Problem

A wrinkled wiring-metal film on an elastomer has parallel crests with mean spacing p. Successive spacings carry independent Gaussian errors of standard deviation σ, so the position errors accumulate along the film.

(a) Derive the structure factor S(q) of a long row of crests.
(b) Show that for small qσ the n-th diffraction order has full width at half height q²σ²/p, taken at the order's position, and that this width grows as n².
(c) Evaluate the widths of the first three orders for p = 500 nm and σ = 20 nm.

Solution

Premises and conventions

P1. The coordinate x runs perpendicular to the crests, and q is the component of the scattering vector along x, in radians per unit length. The phase convention is exp(iqx).

P2. The scattering density is a sum of N identical profiles, one centred at each crest position x₁, ..., x_N. Scattering is single (first Born approximation), so the amplitude is the Fourier transform of the density.

P3. The spacings dⱼ = xⱼ₊₁ − xⱼ are independent random variables with the same Gaussian distribution, of mean p > 0 and standard deviation σ > 0.

P4. The intensity is averaged over the distribution of the spacings, and N tends to infinity at fixed q ≠ 0. Instrumental broadening is left out of the model.

P5. The order n = 1, 2, 3, ... is located at qₙ = 2πn/p. Its width Δqₙ is the distance between the nearest points on either side of qₙ at which S has fallen to S(qₙ)/2. The width refers to S, before multiplication by the intensity of a single profile.

Part (a): the structure factor

Step 1. Separate profile and positions.

Let f(q) be the Fourier transform of one profile. A shift of the profile by xⱼ multiplies its transform by exp(iqxⱼ), so the amplitude is

A(q) = f(q) Σⱼ exp(iqxⱼ).

Its averaged squared modulus is

⟨|A|²⟩ = N |f(q)|² S_N(q),

S_N(q) = (1/N) Σⱼ Σₖ ⟨exp[iq(xⱼ − xₖ)]⟩.   (1)

The factor f leaves the average because P2 makes all profiles identical.

Step 2. Average the phase of one spacing.

Write d = p + σu, where u is Gaussian with mean 0 and variance 1. Then

⟨exp(iqd)⟩ = exp(iqp) (2π)^(−1/2) ∫ exp(−u²/2 + iqσu) du,

with the integral taken from −∞ to ∞. Completing the square gives

−u²/2 + iqσu = −(u − iqσ)²/2 − q²σ²/2.

The function exp(−w²/2) has no singularities, and it vanishes at the distant vertical ends of the strip between the real axis and the line Im w = −qσ. By Cauchy's theorem the path can therefore be moved back to the real axis, where the integral is (2π)^(1/2). Hence

⟨exp(iqd)⟩ = H exp(iqp),   H = exp(−q²σ²/2).   (2)

Denote this complex number by z. Its modulus is H, and 0 < H < 1 for q ≠ 0.

Step 3. Average the phase between two distant crests.

For j = k + m with m > 0, the separation xⱼ − xₖ is the sum of m successive spacings. The exponential of a sum is a product of exponentials, and independence turns the average of the product into the product of the averages:

⟨exp[iq(xₖ₊ₘ − xₖ)]⟩ = zᵐ = Hᵐ exp(iqpm).   (3)

Exchanging the two crests gives the complex conjugate. Variances of independent variables add, so the separation has variance mσ². This linear growth with m is the accumulation of the pitch errors, and it appears in (3) as the factor Hᵐ = exp(−mq²σ²/2).

Step 4. Carry out the double sum.

In (1) there are N terms with j = k, each equal to 1. For each m from 1 to N − 1 there are N − m pairs with j − k = m, and as many with j − k = −m. Therefore

S_N = 1 + (2/N) Re T_N,   T_N = Σ (N − m) zᵐ,   m = 1, ..., N − 1.   (4)

The weight N − m can be produced by a sum of partial sums. The term zᵐ occurs in every partial sum z + z² + ... + zʳ with r ≥ m, and r runs up to N − 1, which makes N − m occurrences. Each partial sum is geometric:

z + z² + ... + zʳ = z(1 − zʳ)/(1 − z).

This expression vanishes at r = 0, so r may run from 0 to N − 1:

T_N = [z/(1 − z)] Σ (1 − zʳ) = [z/(1 − z)] [N − (1 − z^N)/(1 − z)].

Insertion in (4) gives the result for a finite row:

S_N = 1 + 2 Re{ z/(1 − z) − z(1 − z^N)/[N(1 − z)²] }.   (5)

Step 5. Let the row become long.

Since |z| = H < 1, we have |1 − z| ≥ 1 − H and |1 − z^N| ≤ 2. The modulus of the last term in the braces of (5) is thus at most 2H/[N(1 − H)²]. At fixed q ≠ 0 it tends to zero as N → ∞. What remains is

S = 1 + 2 Re[z/(1 − z)] = Re[(1 + z)/(1 − z)].

Multiply numerator and denominator by 1 − z*, where z* is the conjugate of z. The numerator becomes

(1 + z)(1 − z*) = 1 − |z|² + (z − z*),

and z − z* is purely imaginary. The denominator becomes

|1 − z|² = 1 − 2 Re z + |z|² = 1 − 2H cos(qp) + H².

Taking the real part gives

S(q) = (1 − H²)/(1 − 2H cos(qp) + H²),   H = exp(−q²σ²/2).   (6)

This is the answer to part (a).

Part (b): the width of an order

Step 6. Rewrite S in a form suited to small qσ.

Define a(q) = q²σ²/2, so that H = exp(−a). Dividing the numerator and denominator of (6) by 2H gives

S = sinh a/(cosh a − cos(qp)).   (7)

At an order, cos(qₙp) = cos(2πn) = 1. Let αₙ = a(qₙ) = qₙ²σ²/2. The identities sinh α = 2 sinh(α/2) cosh(α/2) and cosh α − 1 = 2 sinh²(α/2) then yield

S(qₙ) = coth(αₙ/2).   (8)

Step 7. Find the half-height points with H held at its value at the order.

Put q = qₙ + φ/p, so that cos(qp) = cos φ. With a held at αₙ, the numerator of (7) is constant, and S falls to half its value at the order when the denominator doubles:

cosh αₙ − cos φ = 2(cosh αₙ − 1).

Rearrangement gives 1 − cos φ = cosh αₙ − 1, which is

sin²(φ/2) = sinh²(αₙ/2).

If sinh(αₙ/2) ≤ 1, the nearest solutions are φ = ±2 arcsin[sinh(αₙ/2)]. Division of their distance by p gives the width at constant H:

Δqₙ(constant H) = (4/p) arcsin[sinh(qₙ²σ²/4)].   (9)

For a small argument y, both sinh y and arcsin y equal y to first order. Thus (9) becomes qₙ²σ²/p to leading order in qₙ²σ².

Step 8. Show that the variation of H across the order leaves the leading width unchanged.

In (6) H depends on q, so the constant value used in Step 7 has to be justified. Fix n ≥ 1, and measure the distance from the order in units of αₙ/p:

q = qₙ + αₙt/p,   |t| ≤ T,

where T > 1 is any fixed number. Because pqₙ = 2πn,

q/qₙ = 1 + αₙt/(2πn),

a(q) = αₙ[1 + αₙt/(2πn)]².   (10)

As σ → 0 at fixed n and p, αₙ → 0, and the bracket in (10) tends to 1 uniformly for |t| ≤ T. The Taylor series of the functions in (7) give

sinh a = αₙ[1 + O(αₙ)],

cosh a − 1 = (αₙ²/2)[1 + O(αₙ)],

1 − cos(αₙt) = (αₙ²/2)[t² + O(αₙ²)].

The last two lines add up to the denominator of (7). Hence, uniformly for |t| ≤ T,

αₙS(q) → 2/(1 + t²).   (11)

At t = 0 this gives αₙS(qₙ) → 2, and the ratio of the two expressions is

S(q)/S(qₙ) → 1/(1 + t²).

The limiting ratio equals 1/2 at t = ±1 and decreases strictly as |t| increases. Choose any small η > 0 with 1 + η < T. Uniform convergence implies that, for sufficiently small αₙ, the ratio exceeds 1/2 for |t| ≤ 1 − η and lies below 1/2 for 1 + η ≤ |t| ≤ T. By continuity, the nearest half-height points lie within η of t = 1 and t = −1. Since η is arbitrary, they tend to t = ±1.

The distance between them is 2 in t, and one unit of t is αₙ/p in q. Therefore, to leading order in qₙσ,

Δqₙ = 2αₙ/p = qₙ²σ²/p.   (12)

Step 9. Insert the position of the order.

With qₙ = 2πn/p, equation (12) becomes

Δqₙ = 4π²n²σ²/p³.   (13)

At fixed p and σ the width is proportional to n². Its ratio to the distance 2π/p between neighbouring orders is

Δqₙ/(2π/p) = 2πn²σ²/p².   (14)

This completes part (b).

Step 10. Check the width against the area of an order.

At constant H < 1, equation (3) and the limit of a long row give the series

S = 1 + 2 Σ Hᵐ cos(mφ),   m = 1, 2, 3, ...

It converges uniformly in φ because its terms are bounded by 2Hᵐ. It can therefore be integrated term by term from φ = −π to φ = π. Each cosine integrates to zero, so the area of one order is 2π in φ, whatever the value of H.

The limiting form (11), written with φ = αₙt, is the Lorentzian

S ≈ 2αₙ/(αₙ² + φ²).

Its integral over all φ is 2[arctan(φ/αₙ)] taken between −∞ and ∞, which is also 2π. The Lorentzian has height 2/αₙ and full width 2αₙ in φ. As n increases, its height falls as 1/n² while its width grows as n², and its area is conserved.

Equation (3) gives the same width a meaning in real space. At q = qₙ the phase correlation between crests m spacings apart is Hᵐ = exp(−mαₙ), which falls to 1/e after

Mₙ = 1/αₙ = 2/(qₙ²σ²)   (15)

spacings. In terms of Mₙ, equation (12) reads Δqₙ = 2/(Mₙp). The higher order has the shorter correlation length Mₙp, and its width is larger in inverse proportion.

Part (c): numerical illustration

The wrinkled film is treated as a model system that satisfies P1 to P5, with p = 500 nm and σ = 20 nm. The stated error is taken as the standard deviation of a single spacing.

First order. Its position is

q₁ = 2π/p = 0.01257 nm⁻¹,

and the expansion parameter is q₁σ = 0.2513. Equation (12) gives

Δq₁ = q₁²σ²/p = 1.263 × 10⁻⁴ nm⁻¹.

From (8) the height is S(q₁) = 63.3. From (15) the phase correlation falls to 1/e after 31.7 spacings.

Second order. Its position is q₂ = 0.02513 nm⁻¹, with q₂σ = 0.5027, and

Δq₂ = 4Δq₁ = 5.053 × 10⁻⁴ nm⁻¹.

Third order. Its position is q₃ = 0.03770 nm⁻¹, with q₃σ = 0.7540, and

Δq₃ = 9Δq₁ = 0.001137 nm⁻¹.

By (14), the third-order width is a fraction 0.0905 of the distance between neighbouring orders.

The half-height point moves outward with each order, from 0.063 µm⁻¹ above the first order to 0.25 µm⁻¹ above the second and 0.57 µm⁻¹ above the third. The curves show the upper flank of each order from the full expression (7), divided by its value at qₙ, for p = 500 nm and σ = 20 nm.

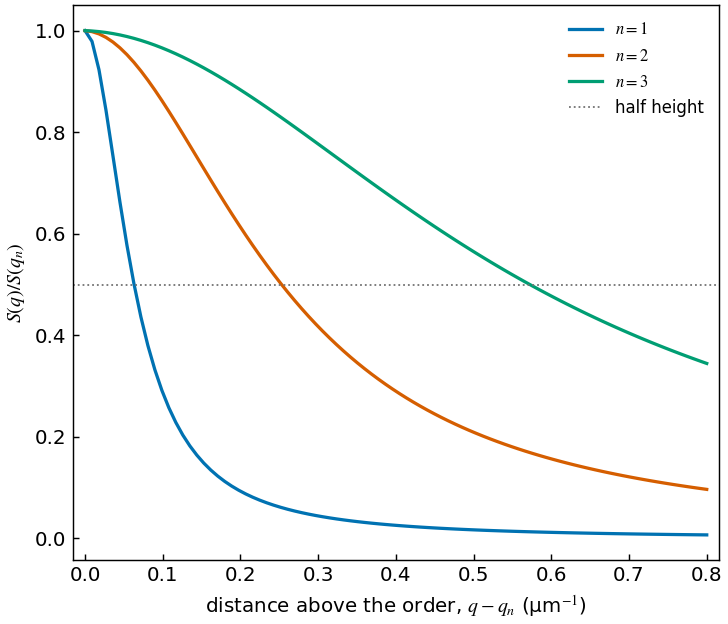

To test the small-qσ result, the half-height points are also found numerically from the full expression (7), with a varying with q. The resulting widths are

n = 1: 1.263 × 10⁻⁴ nm⁻¹
n = 2: 5.059 × 10⁻⁴ nm⁻¹
n = 3: 0.001144 nm⁻¹

For the third order, the width from the full expression is larger than the leading result (12) by 0.64 %.

Answer: S(q) is given by (6), the leading width is Δqₙ = qₙ²σ²/p = 4π²n²σ²/p³, and the model film has leading widths of 1.26 × 10⁻⁴ nm⁻¹, 5.05 × 10⁻⁴ nm⁻¹ and 0.00114 nm⁻¹ in its first three orders.